# Non-dipole correction to photoelectron-detected standing waves

**Lecturer:** A Bragg-reflected X-ray beam travels straight back along the incident one. Electrons from an s level, such as Si 1s at a Si(111) crystal, are collected in direction $\mathbf n$. Their yield, normalised to 1 at zero reflectivity $R$, is

$$Y=1+S_RR+2|S_I|\sqrt R\,f\cos(\nu-2\pi P+\psi),$$

$$S_R=\frac{1+Q}{1-Q},\quad |S_I|=\frac{1+S_R}{2}\sqrt{1+\tan^2\psi},\quad \tan\psi=Q\tan(\delta_p-\delta_d).$$

Here $Q=(\gamma/3)\cos\alpha$, and $\alpha$ is the angle between $\mathbf n$ and the reflected beam.

**Student:** Signs first. What are $\nu$, $P$ and $\gamma$?

**Lecturer:** Let $z$ point along the reflected beam, out of the crystal. Both beams are polarised along $x$ and have wavenumber $q$. The part of the vector potential that varies as $e^{-i\omega t}$ has amplitude

$$a(z)=e^{-iqz}+\sqrt R\,e^{-i\nu}e^{iqz}.$$

So $|a|^2=1+R+2\sqrt R\cos(\nu-2qz)$. With plane spacing $d=\pi/q$, an atom at height $z$ has $2qz=2\pi z/d$. Averaging over emitters defines $f$ and $P$ through $\langle e^{2iqz}\rangle=f e^{2\pi iP}$.

For one beam along $\hat{\mathbf k}$, $\gamma$ is defined by the angular distribution $\propto n_x^2\,[1+(\gamma/3)\,\hat{\mathbf k}\cdot\mathbf n]$. We need $n_x\neq0$. The $\delta_l$ are the phase shifts of the outgoing electron.

## First derivation: two beams, partial waves

**Lecturer:** Put the atom at the origin, with a real s orbital $\phi(r)$ in a real central potential. A beam along $\pm z$ couples through $e^{\pm iqz}\partial_x$. To first order in $q$,

$$e^{\pm iqz}\,\partial_x\phi\simeq\phi'\,\frac{x}{r}\;\pm\;iq\,r\phi'\,\frac{xz}{r^2}.$$

The first angular function has $l=1$, the second $l=2$.

**Student:** Why no s wave from the second term?

**Lecturer:** The average of $xz$ over a sphere is zero, because polarisation and beam are perpendicular. The product $xz$ is a harmonic polynomial of degree 2, so it is purely d.

The golden rule needs the final state whose outgoing part is a plane wave along $\mathbf n$. With electron wavenumber $\kappa$, its complex conjugate is

$$\frac1{\kappa r}\sum_l(2l+1)(-i)^l e^{i\delta_l}u_l(r)P_l(\mathbf n\cdot\hat{\mathbf r}),\qquad u_l\to\sin(\kappa r-l\pi/2+\delta_l).$$

For any angular function $A_l$ of degree $l$, $\frac{2l+1}{4\pi}\int P_l(\mathbf n\cdot\hat{\mathbf r})A_l(\hat{\mathbf r})\,d\Omega=A_l(\mathbf n)$. Define the real integrals

$$I_1=\int_0^\infty u_1\,r\,\phi'\,dr,\qquad I_2=\int_0^\infty u_2\,r^2\phi'\,dr.$$

The d term carries $(-i)^2(\pm iq)=-i(\pm q)$ and the p term carries $-i$. Hence

$$M_\pm=-\frac{4\pi i}{\kappa}\,n_xI_1e^{i\delta_p}\left[1\pm\rho e^{i\Delta}\cos\alpha\right],\quad \rho=\frac{qI_2}{I_1},\quad\Delta=\delta_d-\delta_p.$$

**Student:** And $\gamma$ is in there already?

**Lecturer:** Yes. To first order in $\rho$, $|M_\pm|^2\propto1\pm2\rho\cos\Delta\cos\alpha$. So $\gamma/3=2\rho\cos\Delta$, and the incident and reflected beams alone yield $1-Q$ and $1+Q$. Their ratio is $S_R$.

The cross term needs

$$M_-^*M_+\propto(1-\rho e^{-i\Delta}\cos\alpha)(1+\rho e^{i\Delta}\cos\alpha)\simeq1+2i\rho\sin\Delta\cos\alpha=1+iQ\tan\Delta.$$

Multiply by $\sqrt R\,e^{i(2qz-\nu)}$, average over emitters, take twice the real part and divide by $1-Q$:

$$\frac{2\sqrt R f}{1-Q}\sqrt{1+Q^2\tan^2\Delta}\;\cos\!\left[2\pi P-\nu+\arctan(Q\tan\Delta)\right].$$

Cosine is even, so $\psi=-\arctan(Q\tan\Delta)$. Since $(1+S_R)/2=1/(1-Q)$, this is the stated result.

**Student:** I would have written $\delta_d-\delta_p$ in $\tan\psi$.

**Lecturer:** That goes with the opposite convention. Set $\nu'=-\nu$ and $P'=-P$. The cosine becomes $\cos(\nu'-2\pi P'+\psi')$ with $\psi'=-\psi$, so $\tan\psi'=Q\tan(\delta_d-\delta_p)$. Here $P$ is a height along the reflected beam, so $\delta_p-\delta_d$ stands.

**Student:** You dropped $\rho^2$, yet you keep $\sqrt{1+\tan^2\psi}$, which differs from 1 in second order.

**Lecturer:** Correct. The derivation fixes $Y$ through first order in $\rho$. The root comes from joining a cosine and a sine into one cosine, and it claims no second-order accuracy.

## Second derivation: a driven wave and the local field

**Student:** Can I get this without final states and without separate beams?

**Lecturer:** Yes. Treat the light as a steady drive and solve for the electron wave it creates. Near an atom, now with $z$ measured from its centre, the field is $a(0)+z\,a'(0)$. The source is therefore

$$a(0)\,\phi'\,\frac xr+a'(0)\,r\phi'\,\frac{xz}{r^2}.$$

Write the driven wave as $\sum_l (w_l/r)A_l$. Up to a common constant factor, each part obeys

$$w_l''+\left[\kappa^2-U_l(r)\right]w_l=g_l(r),$$

where $U_l$ contains the potential and the centrifugal term, $g_1=a(0)\,r\phi'$ and $g_2=a'(0)\,r^2\phi'$. The regular solution $u_l$ obeys the same equation without a source. Multiply by $u_l$, subtract $w_lu_l''$ in the same way, and integrate:

$$\left[u_lw_l'-u_l'w_l\right]_0^\infty=\int_0^\infty u_lg_l\,dr.$$

The lower limit gives zero. Far out $w_l\to B_le^{i\theta}$ and $u_l\to\sin\theta$, with $\theta=\kappa r-l\pi/2+\delta_l$. The bracket is then $\kappa B_l(i\sin\theta-\cos\theta)e^{i\theta}=-\kappa B_l$, so $B_l=-\frac1\kappa\int u_lg_l\,dr$.

The far wave along $\mathbf n$ is thus proportional to

$$n_x\left[a\,e^{i\delta_p}I_1-i\,a'e^{i\delta_d}I_2\cos\alpha\right].$$

**Student:** Where does the yield show up?

**Lecturer:** In the outgoing current, which is proportional to the squared modulus. To first order in $I_2/I_1$ it is

$$|a|^2+\frac{2\rho\cos\alpha}{q}\left[\cos\Delta\,\mathrm{Im}(a^*a')+\sin\Delta\,\mathrm{Re}(a^*a')\right].$$

For one beam $a=e^{\pm iqz}$ this is $1\pm2\rho\cos\Delta\cos\alpha$, so again $2\rho\cos\Delta\cos\alpha=Q$. Since $2\,\mathrm{Re}(a^*a')=d|a|^2/dz$,

$$Y(1-Q)=|a|^2+\frac Qq\,\mathrm{Im}(a^*a')+\frac{Q\tan\Delta}{2q}\,\frac{d|a|^2}{dz}.$$

The second term follows the net energy flow, the third the slope of the intensity.

**Student:** So the flow term contains no interference?

**Lecturer:** None. Return to crystal coordinates and insert the two-beam field. Then $\mathrm{Im}(a^*a')/q=R-1$, and the slope term is $2Q\tan\Delta\sqrt R\sin(\nu-2qz)$. Altogether

$$Y(1-Q)=(1-Q)+(1+Q)R+2\sqrt R\left[\cos(\nu-2qz)+Q\tan\Delta\,\sin(\nu-2qz)\right].$$

With $\tan\psi=-Q\tan\Delta$, the square bracket is $\sqrt{1+\tan^2\psi}\,\cos(\nu-2qz+\psi)$. Average over emitters, divide by $1-Q$, and the result returns.

## Near threshold: small $Q$, but which phase?

**Student:** Near threshold $Q$ is small. Then I drop the correction.

**Lecturer:** Test that on a model of the 1s level: a hydrogenic orbital with assumed effective charge $Z=12$, whose electron leaves in the same Coulomb field. Measure lengths in Bohr radii $a_0$, and set $\beta=\kappa a_0$, $\eta=-Z/\beta$. The Coulomb field adds a logarithm to $\theta$. It is the same for p and d, so it cancels in $\Delta$, and its derivative vanishes far out.

The radial functions are

$$u_l=C_l(\beta r)^{l+1}e^{-i\beta r}M(l+1-i\eta,\,2l+2,\,2i\beta r),\quad C_l=\frac{2^le^{-\pi\eta/2}|\Gamma(l+1+i\eta)|}{(2l+1)!},$$

with $M$ Kummer's function. Since $\phi'\propto e^{-Zr}$, integrating the series term by term for $3\beta^2<Z^2$ gives

$$\int_0^\infty r^{2l+1}e^{-(Z+i\beta)r}M\,dr=\frac{(2l+1)!}{(Z^2+\beta^2)^{l+1}}\,e^{2\eta\arctan(\beta/Z)}.$$

The exponential cancels in the ratio, and $C_2/C_1=\sqrt{4+\eta^2}/10$. Therefore

$$\frac{I_2}{I_1}=\frac{2a_0\sqrt{Z^2+4\beta^2}}{Z^2+\beta^2}.$$

Energy conservation gives $qa_0=\alpha_f(Z^2+\beta^2)/2$, with $\alpha_f$ the fine-structure constant. So $\rho=\alpha_f\sqrt{Z^2+4\beta^2}$.

**Student:** And the phases?

**Lecturer:** Coulomb phases are $\delta_l=\arg\Gamma(l+1+i\eta)$. From $\Gamma(3+i\eta)=(2+i\eta)\Gamma(2+i\eta)$ follows $\tan\Delta=\eta/2=-Z/(2\beta)$. Then

$$Q=4\alpha_f\beta\cos\alpha,\qquad \tan\psi=2\alpha_fZ\cos\alpha.$$

At fixed $Z$ and $\alpha$, $Q$ vanishes as $\beta\to0$. The phase does not.

The limit $\beta\to0$ at fixed $Z$ and $\alpha$ is shown here by plotting $Q$ and $\tan\psi$ against the electron's kinetic energy, for $Z=12$ and $\alpha=45°$. Towards threshold $Q$ falls to zero, while $\tan\psi$ stays at 0.124.

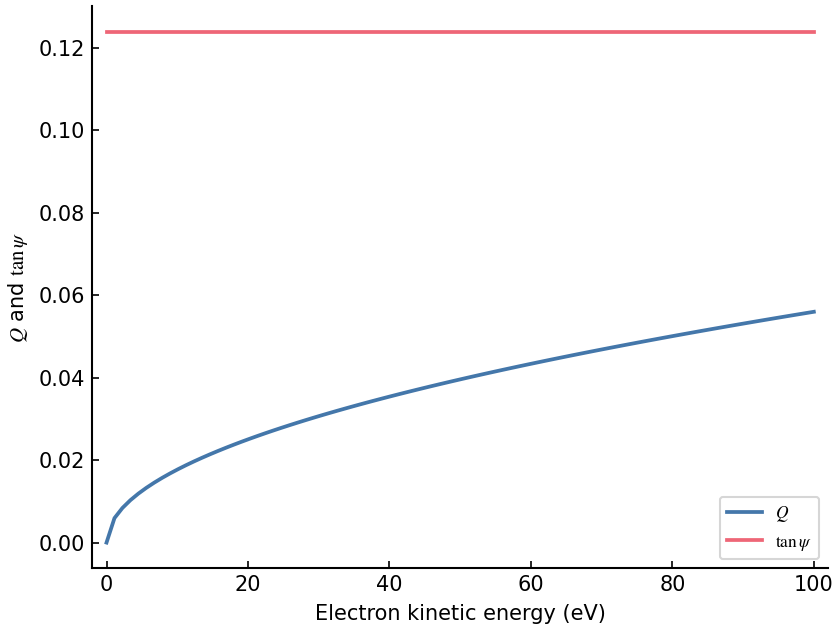

**Student:** Put numbers in.

**Lecturer:** Take an assumed plane spacing of 3.1 Å and $\alpha=45°$. In this model:

| Quantity | Value |
|---|---|
| Photon energy $\pi\hbar c/d$ | 2000 eV |
| Electron kinetic energy | 40.5 eV |
| $Q$ | 0.0356 |
| $\tan\psi$ | 0.124 |
| $\psi$ | 7.06° |
| $S_R$ | 1.074 |
| $\lvert S_I\rvert$ | 1.045 |

Let $R=0.7$, $f=0.8$, $P=0$ and $\nu=\pi/2$. The dipole formula, with $Q=\psi=0$, gives $Y=1.70$. The corrected one gives 1.58.

**Student:** The reflected-beam term went up, but the yield went down.

**Lecturer:** The cosine is now $-\sin\psi$ instead of zero, and it outweighs the increase in $S_R$. Reading the phase with $\psi$ omitted gives $P-\psi/2\pi$. That places the model atom 0.061 Å too low.

## What each route assumes

**Student:** Which premises are shared?

**Lecturer:** A real s orbital, a real central potential, first order in the light field and in $q$, and no scattering of the electron by neighbouring atoms. Both also take opposite beams with common linear polarisation and equal wavenumber. The form with $\tan\Delta$ needs $\cos\Delta\neq0$; otherwise use $\tan\psi=-2\rho\sin\Delta\cos\alpha$.

**Student:** And where do they differ?

**Lecturer:** The first uses the golden rule, a complete partial-wave final state and the superposition of two plane-wave amplitudes. The second uses a steady drive and the outgoing boundary condition. It needs the two-beam form of $a(z)$ at the last step alone. The Coulomb field and the charge $Z$ belong to the numerical model, not to either derivation.